# One cell, two modes: how recombination sets the damage level

**Student:** A phosphorus beam enters germanium at 80 °C and makes vacancies and interstitials at a constant rate. Surely their concentration grows in proportion to time until the beam stops.

**Lecturer:** Not if the accumulated vacancies and interstitials recombine with one another. Take the smallest model with recombination: one well-mixed cell with a vacancy concentration $V$ and an interstitial concentration $I$. Both are averages over many ion impacts, and both count defects made by the beam. The premises are:

- The beam starts at $t=0$, when $V=I=0$.
- Pairs appear at a constant rate $G$ per volume.
- A vacancy and an interstitial annihilate at the rate $KIV$ per volume, with constant $K$.
- There are no sinks, no clusters and no thermal generation.

Then

$$\frac{dV}{dt}=G-KIV,\qquad \frac{dI}{dt}=G-KIV .$$

**Student:** That is two unknowns and a product. Why should it have a closed solution?

**Lecturer:** Subtract the equations: $d(I-V)/dt=0$. The difference starts at zero and stays there. With $I=V=C$, one equation remains:

$$\frac{dC}{dt}=G-KC^2,\qquad C(0)=0 .$$

**Student:** It is still nonlinear. You promised me two modes, and modes belong to linear equations.

**Lecturer:** Write $C=p/q$ and let the two new quantities obey

$$\frac{dp}{dt}=Gq,\qquad \frac{dq}{dt}=Kp,\qquad p(0)=0,\quad q(0)=1 .$$

The quotient rule gives

$$\frac{dC}{dt}=\frac{Gq}{q}-\frac{p\,Kp}{q^2}=G-KC^2 ,$$

so the linear pair reproduces the nonlinear equation. Now define

$$\Omega=\sqrt{GK},\qquad C_\infty=\sqrt{G/K},\qquad a_\pm=p\pm C_\infty q .$$

Since $KC_\infty=\Omega$ and $\Omega C_\infty=G$, the combinations separate:

$$\frac{da_\pm}{dt}=\pm\Omega\,a_\pm,\qquad a_\pm(0)=\pm C_\infty .$$

One mode grows and the other decays. Adding and subtracting them gives

$$p=C_\infty\sinh\Omega t,\qquad q=\cosh\Omega t .$$

Their ratio is the result:

$$\boxed{C(t)=\sqrt{\frac{G}{K}}\,\tanh\!\left(t\sqrt{GK}\right)}$$

Because $q\ge 1$, the division is allowed at every $t\ge0$.

## What the second mode variable counts

**Student:** I accept the algebra, but $q$ looks like a trick. Nothing in the cell is called $q$.

**Lecturer:** Mark one vacancy at $t=0$ without disturbing the rest. It meets interstitials at the rate $KC$, so its survival probability $S$ obeys $dS/dt=-KCS$. From $dq/dt=Kp=KCq$ you find that $1/q$ obeys the same equation and also starts at one. Hence

$$S(t)=\frac{1}{q(t)}=\frac{1}{\cosh\Omega t}.$$

A vacancy made at time $s$ survives until $t$ with probability $q(s)/q(t)$.

**Student:** Then I should be able to count the vacancies present at $t$ by adding up the survivors.

**Lecturer:** Do it:

$$C(t)=\int_0^t G\,\frac{\cosh\Omega s}{\cosh\Omega t}\,ds=\frac{G}{\Omega}\tanh\Omega t .$$

Since $G/\Omega=\sqrt{G/K}$, the count agrees with the boxed formula.

**Student:** And my straight line?

**Lecturer:** It is the first term of the expansion at small $\Omega t$:

$$C(t)=Gt-\tfrac13G^2Kt^3+\dots$$

The first term does not contain $K$, and the second is the first effect of recombination. At long times $\tanh\Omega t\to1$, and $C$ approaches $C_\infty$, where generation equals recombination.

## Numbers for the cell

**Student:** Put in a beam. I want to see seconds and concentrations.

**Lecturer:** Let the phosphorus flux be $\phi=$ 10¹² $\mathrm{cm^{-2}\,s^{-1}}$. I assume that each ion leaves $\nu=$ 500 pairs available for recombination in the cell, spread evenly over an assumed depth $d=$ 100 nm. Then

$$G=\frac{\nu\phi}{d},$$

which is 5.00 × 10¹⁹ $\mathrm{cm^{-3}\,s^{-1}}$. For recombination I take

$$K=K_0\,e^{-E_m/k_BT},$$

with assumed values $K_0=$ 5 × 10⁻¹⁰ $\mathrm{cm^3\,s^{-1}}$ and $E_m=$ 0.5 eV. At 80 °C this gives $K=$ 3.66 × 10⁻¹⁷ $\mathrm{cm^3\,s^{-1}}$.

The ceiling is $C_\infty=$ 1.17 × 10¹⁸ $\mathrm{cm^{-3}}$, and the build-up time is

$$\tau=\frac1\Omega=\frac{1}{\sqrt{GK}},$$

or 23.4 ms. These numbers belong to the model layer, because they rest on the assumed parameters.

**Student:** So after one $\tau$ the cell is in its steady state?

**Lecturer:** After one $\tau$ it holds the fraction $\tanh1=$ 0.762 of the ceiling. To reach a fraction $f$ you need

$$t_f=\tau\,\operatorname{artanh}f .$$

For $f=$ 0.9 that is 34.4 ms.

**Student:** How much annealing has taken place by then?

**Lecturer:** The beam has made $Gt_f$ pairs per volume, and $fC_\infty$ remain. Since $G\tau=C_\infty$, the fraction that has recombined is

$$1-\frac{fC_\infty}{Gt_f}=1-\frac{f}{\operatorname{artanh}f},$$

which is 0.389 here. This is dynamic annealing in the model: pairs disappear while the beam is still making new ones.

## Which time constant?

**Student:** I have an objection. Near the ceiling I linearised the equation and found a rate $2KC_\infty=2\Omega$. Your build-up time is therefore wrong by a factor of two.

**Lecturer:** Your rate is right, and it answers another question. Let $\varepsilon=C_\infty-C$ be the remaining gap. Then

$$\frac{d\varepsilon}{dt}=-K\varepsilon\,(2C_\infty-\varepsilon).$$

For $\varepsilon\ll C_\infty$ the gap decays with time constant $\tau/2$. The full solution says the same:

$$1-\frac{C}{C_\infty}=\frac{2}{e^{2t/\tau}+1}.$$

The time $\tau$ is defined by the argument of the hyperbolic tangent. It is also the time at which the initial straight line $Gt$ would meet the ceiling, because $G\tau=C_\infty$. Both $\tau$ and $\tau/2$ are proportional to $1/\sqrt{GK}$.

## Changing the dose rate

**Student:** If I raise the flux, the ceiling rises too. A higher ceiling should take longer to reach.

**Lecturer:** The ceiling rises as $\sqrt G$, but the initial slope rises as $G$. Their quotient is

$$\tau=\frac{C_\infty}{G}\propto G^{-1/2}.$$

Keep the ion energy, $\nu$, $d$ and the temperature fixed, so that $G\propto\phi$ and $K$ is constant. The build-up time then falls as the inverse square root of the dose rate:

| Flux ($\mathrm{cm^{-2}\,s^{-1}}$) | $C_\infty$ ($\mathrm{cm^{-3}}$) | $\tau$ (ms) | Dose $\phi\tau$ ($\mathrm{cm^{-2}}$) |
|---|---|---|---|
| 10¹² | 1.17 × 10¹⁸ | 23.4 | 2.34 × 10¹⁰ |
| 4.00 × 10¹² | 2.34 × 10¹⁸ | 11.7 | 4.68 × 10¹⁰ |
| 1.60 × 10¹³ | 4.68 × 10¹⁸ | 5.84 | 9.35 × 10¹⁰ |

**Student:** The last column goes up. So the faster beam needs less time but more ions?

**Lecturer:** Yes. Insert $G=\nu\phi/d$:

$$\phi\tau=\sqrt{\frac{\phi d}{\nu K}} .$$

Four times the flux halves the build-up time and doubles the dose delivered during it.

The plot below shows $C(t)$ for the three fluxes in the table, with $\phi=$ 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ and with 80 °C, $\nu=$ 500 and $d=$ 100 nm held fixed. Each increase in flux makes the curve level off at a higher concentration and at an earlier time. The points mark $t=\tau$ on each curve, where the cell holds the same fraction of its own ceiling.

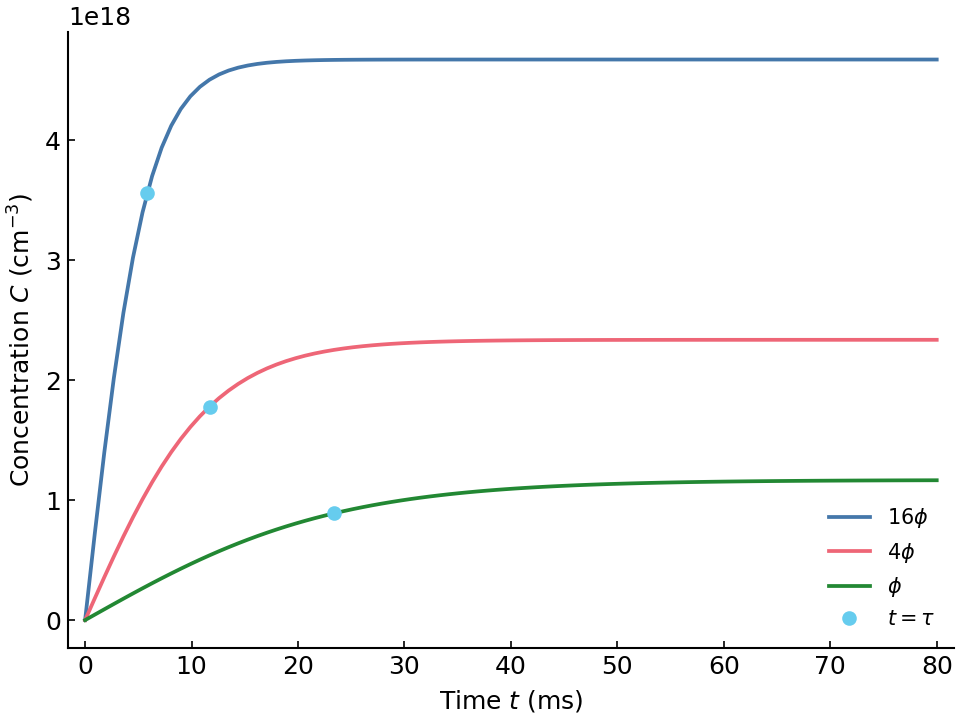

## From one cell to many

**Student:** One cell is convenient. A layer has many places, and defects move between them. Why should your formula survive?

**Lecturer:** Divide the layer into $N$ cells of equal volume. Let interstitials hop between cells $i$ and $j$ with a rate $w_{ij}=w_{ji}$, and let vacancies do so with other symmetric rates $u_{ij}$. Then

$$\frac{dI_i}{dt}=G-KI_iV_i+\sum_j w_{ij}(I_j-I_i),$$

$$\frac{dV_i}{dt}=G-KI_iV_i+\sum_j u_{ij}(V_j-V_i).$$

Insert $I_i=V_i=C(t)$ in every cell. Each hopping term vanishes, and what remains is the one-cell equation. The right-hand sides are polynomials, so the solution from given initial values is unique. Starting from zero everywhere, it is the hyperbolic tangent in every cell, whatever $N$ and the hopping rates are.

**Student:** Even if the beam makes more damage in some cells than in others?

**Lecturer:** No. With a common $C(t)$ the hopping terms vanish, and subtracting the equations of two cells leaves $G_i=G_j$. Unequal generation therefore rules out a common solution. The general statement needs uniform $G$ and $K$, and under that premise the single cell already contains all of it.

## What equality contributes

**Student:** You also used $I=V$. Suppose the cell holds some extra interstitials before the beam starts. Does the square-root law survive that?

**Lecturer:** Let the excess be $\Delta=I-V>0$. It is conserved, so

$$\frac{dV}{dt}=G-KV(V+\Delta).$$

The steady state is the positive root,

$$V_\infty=-\frac{\Delta}{2}+\sqrt{\frac{\Delta^2}{4}+\frac GK}.$$

Linearising about it gives the final relaxation rate

$$K(2V_\infty+\Delta)=\sqrt{K^2\Delta^2+4GK}.$$

For $\Delta=0$ this is your $2\Omega$. For $\Delta>0$ the first term under the root does not depend on the dose rate.

**Student:** Give me one case where the difference shows.

**Lecturer:** Choose $\Delta$ equal to the ceiling $\sqrt{G/K}$ at the original flux. The steady vacancy concentration is then 0.618 of that ceiling. Now raise the flux fourfold and keep $\Delta$ fixed. The relaxation rate grows by the factor $\sqrt{17/5}=$ 1.84, whereas equal concentrations give a factor of 2.

**Student:** So the inverse square root needs more than recombination between pairs. It needs $I=V$ as well.

**Lecturer:** Yes. The hyperbolic tangent in every cell follows from $I=V$ together with uniform constant generation, uniform constant $K$, no sinks, no clusters, no thermal generation and an empty start. Under these premises $C_\infty=\sqrt{G/K}$ sets the height, $\tau=1/\sqrt{GK}$ sets the time, and $C/C_\infty=\tanh(t/\tau)$ joins them.